# Size-consistent second-order Brillouin–Wigner theory: comments on limits and scaling

> Second-order Brillouin–Wigner theory (BW2) places the correlation energy $E$ of the whole system in every denominator. Replace that shift by a matrix $W$ which dresses the occupied orbital energies. The energy becomes additive over separate fragments and invariant to orbital rotations, keeps the BW2 value for two electrons, and stays finite when the gap closes.

**Conventions.** Orbitals are real spin orbitals: $i,j,k$ occupied, $a,b$ virtual. $F$ is the Fock matrix, with blocks $F_{oo}$ (occupied) and $F_{vv}$ (virtual, diagonal with entries $\varepsilon_a$). $E$ is measured from the Hartree–Fock energy, so a stabilising correlation energy is negative. The integrals $\langle ij\Vert ab\rangle$ are antisymmetrised.

## 1. Beside "dresses the occupied orbital energies"

The working equations are

$$E=\tfrac14\sum_{ijab}t_{ij}^{ab}\langle ij\Vert ab\rangle ,$$

$$W_{ij}=\tfrac18\sum_{kab}\left[t_{ik}^{ab}\langle jk\Vert ab\rangle+t_{jk}^{ab}\langle ik\Vert ab\rangle\right],\qquad G=F_{oo}+\alpha W,$$

$$(\varepsilon_a+\varepsilon_b)\,t_{ij}^{ab}-\sum_k\left(G_{ik}t_{kj}^{ab}+G_{jk}t_{ik}^{ab}\right)+\langle ij\Vert ab\rangle=0 .$$

The number $\alpha>0$ sets the strength of the dressing.

*Why one eighth?* On the diagonal the two terms of $W$ coincide, so

$$\operatorname{tr}W=\tfrac14\sum_{ikab}t_{ik}^{ab}\langle ik\Vert ab\rangle=E .$$

The trace grows with the system, while each element belongs to one pair of occupied orbitals.

*Why BW2 for two electrons?* Call the occupied orbitals 1 and 2. The element $W_{12}$ needs a $k$ that differs from both, so it vanishes. The diagonal elements are equal, hence $W_{11}=W_{22}=E/2$. A double excitation removes both electrons, and its denominator changes from $\Delta$ to $\Delta-\alpha E$. At $\alpha=1$ this is the BW2 denominator.

## 2. Beside "invariant" and "additive"

Rotate the occupied orbitals by an orthogonal matrix $O$. In $W$ the index $k$ is summed over the complete occupied space, and so are $a,b$ over the virtual space. The rotation therefore leaves those sums unchanged and acts on the free indices alone: $W\to O^{T}WO$. Since $F_{oo}$ transforms in the same way, so does $G$, and the amplitude equation keeps its form. A rotation of the virtual orbitals changes neither $W$ nor $E$, provided $F_{vv}$ is carried along as a full matrix.

For additivity, take fragments that don't interact and a Hartree–Fock determinant that is the product of the fragment determinants. Localise the orbitals on the fragments.

- An integral $\langle ij\Vert ab\rangle$ with indices on different fragments vanishes. An amplitude of that kind has no source, and zero solves its equation.
- If $i$ is on one fragment and $j$ on another, each product in $W_{ij}$ contains a vanishing factor. $W$ is block diagonal.
- Each block contains amplitudes of its own fragment. The fragment solutions together solve the equations of the union, and their energies add.

By invariance the result also holds in delocalised orbitals. The argument holds for each $\alpha$.

## 3. Beside "two-level pair": where the parameters come from

Take two dangling-bond orbitals on a silicon surface as a model: two orthonormal sites, two electrons, hopping element $-\tau$ with $\tau>0$, repulsion $U$ when both electrons share a site, and site energy zero. The orbitals are $g=(l+r)/\sqrt2$, doubly occupied, and $u=(l-r)/\sqrt2$, empty.

Each of the integrals $(gg|gg)$, $(gg|uu)$ and $(gu|gu)$ equals $U/2$, because each site contributes $U/4$. The orbital energies are then

$$\varepsilon_g=-\tau+\tfrac U2,\qquad \varepsilon_u=\tau+2\cdot\tfrac U2-\tfrac U2=\tau+\tfrac U2 .$$

The double excitation has the coupling and the gap

$$K=\frac U2,\qquad D=2(\varepsilon_u-\varepsilon_g)=4\tau .$$

The two configurations have energies $\mp2\tau+U/2$, which differ by the same $4\tau$. Single excitations have odd parity and don't couple to them. The ground state of the pair thus follows from a $2\times2$ matrix with diagonal $0,D$ and off-diagonal $K$. Its eigenvalue equation is $E(E-D)=K^2$, or

$$E=-\frac{K^2}{D-E}.$$

This is BW2. For this pair $\alpha=1$ gives the full correlation energy of the model at each $\tau$ and $U$. The agreement rests on the equality of the orbital gap and the configuration gap.

## 4. Beside "scales as": one curve for all parameters

For general $\alpha$ the pair obeys $\alpha E^2-DE-K^2=0$. The product of the roots is $-K^2/\alpha$, so one root is negative, and it is the one that tends to $-K^2/D$ for weak coupling.

Dimensional analysis gives $E=K\,f(D/K,\alpha)$, a function of two pure numbers. The quadratic removes one of them. With $\xi=D/(K\sqrt\alpha)$,

$$E=-\frac{K}{\sqrt\alpha}\,\Phi(\xi),\qquad \Phi(\xi)=\frac{\sqrt{\xi^2+4}-\xi}{2}=e^{-\operatorname{arsinh}(\xi/2)} .$$

**Small $\xi$** (closing gap, strong coupling or large $\alpha$): $\Phi=1-\xi/2+\xi^2/8+\dots$, so

$$E=-\frac{K}{\sqrt\alpha}+\frac{D}{2\alpha}-\frac{D^2}{8\alpha^{3/2}K}+\dots$$

**Large $\xi$** (wide gap, weak coupling or small $\alpha$): $\Phi=1/\xi-1/\xi^3+\dots$, so

$$E=-\frac{K^2}{D}+\frac{\alpha K^4}{D^3}+\dots$$

The first term is the undressed second-order energy, which diverges as $D\to0$. The dressed energy reaches $-K/\sqrt\alpha$ with the finite slope $1/(2\alpha)$. At $\alpha=1$ the limit is $-K$.

The scaled energy $\Phi=\sqrt\alpha\,|E|/K$ is plotted against $\xi$ on logarithmic axes, with the leading terms $1$ and $1/\xi$ for comparison; the one curve covers all $K$, $D$ and $\alpha$. It stays below both leading terms and passes smoothly from one to the other. At $\xi=1$, where they meet, $\Phi$ is 0.618.

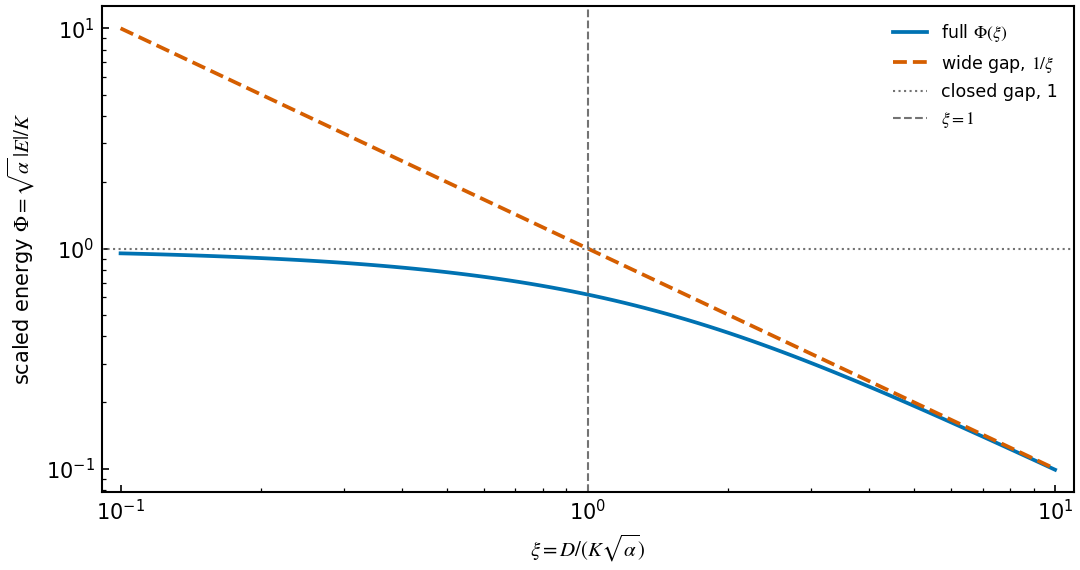

**Local exponents.** Write $|E|\propto K^{p}D^{q}\alpha^{r}$ near a point, and let $\eta=\xi/\sqrt{\xi^2+4}$. Differentiation gives

$$p=1+\eta,\qquad q=-\eta,\qquad r=-\tfrac12(1-\eta).$$

The sum $p+q=1$ is the demand of dimensions. As the gap opens, $p$ moves from 1 to 2 and $r$ from $-\tfrac12$ to 0.

**Crossover.** Three criteria locate it:

- The leading terms $1$ and $1/\xi$ meet at $\xi=1$, or $D=K\sqrt\alpha$.
- The exponent $p$ is halfway at $\eta=\tfrac12$, or $\xi=2/\sqrt3$.
- The square root has branch points at $\xi=\pm2i$, so the small-$\xi$ series converges for $\xi<2$ and the large-$\xi$ series for $\xi>2$.

## 5. Beside "not size-consistent": the other shifts are other values of $\alpha$

Consider $n$ equal, separate pairs. BW2 for the union gives

$$E_n=-\frac{nK^2}{D-E_n}.$$

Divide by $n$ and write $\epsilon=E_n/n$. Then $\epsilon=-K^2/(D-n\epsilon)$, which is the pair equation with $\alpha=n$. A remedy with the shift $E/N$, where $N$ counts all electrons, gives $\epsilon=-K^2/(D-n\epsilon/N)$, which is the pair equation with $\alpha=n/N$.

| Shift in the denominator | Effective $\alpha$ per pair |
|---|---|
| none | 0 |
| $E$ of the whole system (BW2) | $n$ |
| $E/N$, two electrons per pair | $1/2$ |
| $E/N$, one pair and $M$ inert electrons | $1/(M+2)$ |
| dressing $\alpha W$ | $\alpha$ |

An effective $\alpha$ that changes with the size of the system signals a failure of additivity.

**BW2 in the number of pairs.** The curve of comment 4 gives

$$E_n=-\frac{nK^2}{D}+\frac{n^2K^4}{D^3}+\dots\quad(n\ll D^2/K^2),$$

$$E_n=-K\sqrt n+\frac D2-\frac{D^2}{8K\sqrt n}+\dots\quad(n\gg D^2/K^2).$$

The leading terms meet at $n=D^2/K^2$. The square-root law is the limit of many pairs at fixed gap, and it holds for each $n$ at $D=0$. There BW2 keeps the fraction $1/\sqrt n$ of the additive energy $-nK$.

**The shift $E/N$ in the number of inert electrons.** Put one pair beside $M$ electrons that have no couplings to virtual orbitals. Now $\xi=(D/K)\sqrt{M+2}$ grows with $M$. At $D=0$ the energy is $-K\sqrt{M+2}$, without a bound. At finite $D$ it tends to the undressed $-K^2/D$. The crossover lies at $M+2=K^2/D^2$. Distant, inert matter thus removes the protection against a small gap. In $W$ an inert orbital has zero elements and changes nothing.

## 6. Beside "size-extensive is enough": two unlike fragments

Equal pairs give a constant $\alpha=\tfrac12$ under the shift $E/N$, so the energy is proportional to $n$. Unlike fragments A and B expose the fault. Let fragment $f$ have one correlated pair $(D_f,K_f)$ and $N_f$ electrons, and let $N=N_A+N_B$. The union obeys

$$E_{AB}=-\sum_{f}\frac{K_f^2}{D_f-E_{AB}/N}.$$

**Closed gaps.** With $D_A=D_B=0$ the union has $E_{AB}=-\sqrt{N(K_A^2+K_B^2)}$, and a lone fragment has $E_f=-\sqrt{N_f}\,K_f$. The error is

$$\delta=E_{AB}-E_A-E_B=-\sqrt{N(K_A^2+K_B^2)}+\sqrt{N_A}K_A+\sqrt{N_B}K_B\le0 .$$

The sign follows from the Cauchy–Schwarz inequality, with equality when $K_A/\sqrt{N_A}=K_B/\sqrt{N_B}$. Otherwise the fragments appear bound at infinite distance.

**Wide gaps.** Insert the first-order energy $-\sum_fK_f^2/D_f$ into the shift and expand once. The terms of order $K^2$ are additive and cancel. The terms of order $K^4$ leave

$$\delta\simeq-\frac{N_AN_B}{N}\left(\frac{K_A^2}{N_AD_A}-\frac{K_B^2}{N_BD_B}\right)\left(\frac{K_A^2}{N_AD_A^2}-\frac{K_B^2}{N_BD_B^2}\right).$$

The error scales as $K^4/D^3$, like the leading effect of the shift itself. It is negative when both brackets have the same sign.

**BW2 loses correlation energy.** Let $e_f=|E_f|$ be the lone-fragment values under BW2. At $e=e_A+e_B$ each term $K_f^2/(D_f+e)$ is smaller than its lone value $K_f^2/(D_f+e_f)=e_f$. The right side of $e=\sum_fK_f^2/(D_f+e)$ is then below the left side. As the right side falls with $e$, the root lies below $e_A+e_B$, and correlation energy is lost.

## 7. Beside the numbers: two distant dangling-bond pairs

The following values belong to the model. Pair A has assumed parameters $U=$ 0.8 eV and $\tau=$ 0.05 eV. Pair B has assumed parameters $U=$ 0.5 eV and $\tau=$ 0.2 eV. Fragment B also holds one filled orbital, assumed inert. Hence $N_A=2$ and $N_B=4$.

| Quantity | A | B |
|---|---|---|
| $K$ / eV | 0.400 | 0.250 |
| $D$ / eV | 0.200 | 0.800 |
| $\xi$ at $\alpha=1$ | 0.500 | 3.20 |
| exponent $p$ at $\alpha=1$ | 1.24 | 1.85 |

A lies on the closed-gap side of the crossover and B on the wide-gap side. The energies, in eV, are:

| Shift | A alone | B alone | Union | Union minus sum |
|---|---|---|---|---|
| none | −0.800 | −0.0781 | −0.878 | 0 |
| $E$ (BW2) | −0.312 | −0.0717 | −0.347 | 0.0370 |
| $E/N$ | −0.400 | −0.0763 | −0.602 | −0.126 |
| $W$, $\alpha=1$ | −0.312 | −0.0717 | −0.384 | 0 |

The last row is the full correlation energy of the model. BW2 loses energy in the union, and the shift $E/N$ creates a false binding. With both gaps closed and the same $K$, the formula of comment 6 gives a false binding energy of 0.0897 eV.

For 16 copies of pair B, BW2 keeps the fraction 0.590 of the additive energy. The crossover lies at $D^2/K^2=$ 10.2 pairs.

## 8. Beside "as the bond is stretched": the crossover as a distance

Let the sites of pair A move apart with $U$ fixed and $\tau=\tau_0e^{-R/\ell}$, where $\tau_0=$ 1 eV and $\ell=$ 0.2 nm are assumed. The condition $D=K\sqrt\alpha$ becomes

$$R^*=\ell\ln\frac{8\tau_0}{U\sqrt\alpha}.$$

At $\alpha=1$ this is 0.461 nm, and the tabulated $\tau$ of pair A corresponds to 0.599 nm. Beyond $R^*$ the undressed energy grows as $e^{R/\ell}$, while the dressed one approaches $-K/\sqrt\alpha$ with the correction $2\tau/\alpha$. In BW2 for $n$ equal pairs, $\alpha=n$ moves the crossover inward by $\tfrac12\ell\ln n$.

The total energy shows what $\alpha=1$ secures. Add the Hartree–Fock energy $-2\tau+U/2$ to the small-$\xi$ series:

$$E_{\rm tot}=\frac U2\left(1-\frac1{\sqrt\alpha}\right)-2\tau\left(1-\frac1\alpha\right)-\frac{4\tau^2}{\alpha^{3/2}U}+\dots$$

Two isolated sites with one electron each have energy zero. At $\alpha=1$ the first two terms vanish, and the exchange energy $-4\tau^2/U$ remains. For pair A it is −12.5 meV, against −12.3 meV from the full formula. With $\alpha=\tfrac12$, the value of the shift $E/N$ for a lone pair, the separated limit is instead −0.166 eV.

## 9. Beside "solve by iteration"

The simple iteration $E_{m+1}=-K^2/(D-\alpha E_m)$ has at its solution the derivative

$$-\frac{\alpha K^2}{(D-\alpha E)^2}=-\frac{\alpha E^2}{K^2}=-\Phi(\xi)^2 .$$

Near the solution the error changes sign at each step and shrinks by $\Phi^2=e^{-2\operatorname{arsinh}(\xi/2)}$. A reduction by a factor $f$ takes

$$m\simeq\frac{\ln f}{2\operatorname{arsinh}(\xi/2)}$$

steps. This tends to $(\ln f)/\xi$ for small $\xi$ and to $(\ln f)/(2\ln\xi)$ for large $\xi$. For $f=$ 1000 and $\alpha=1$ the estimate is 14.0 steps for pair A and 2.77 for pair B.

At $D=0$ the map is $E\to K^2/(\alpha E)$, and two applications return the starting value. The iteration then cycles unless it starts at a solution. The energy is finite there, and the quadratic gives it directly: $E=-K/\sqrt\alpha$.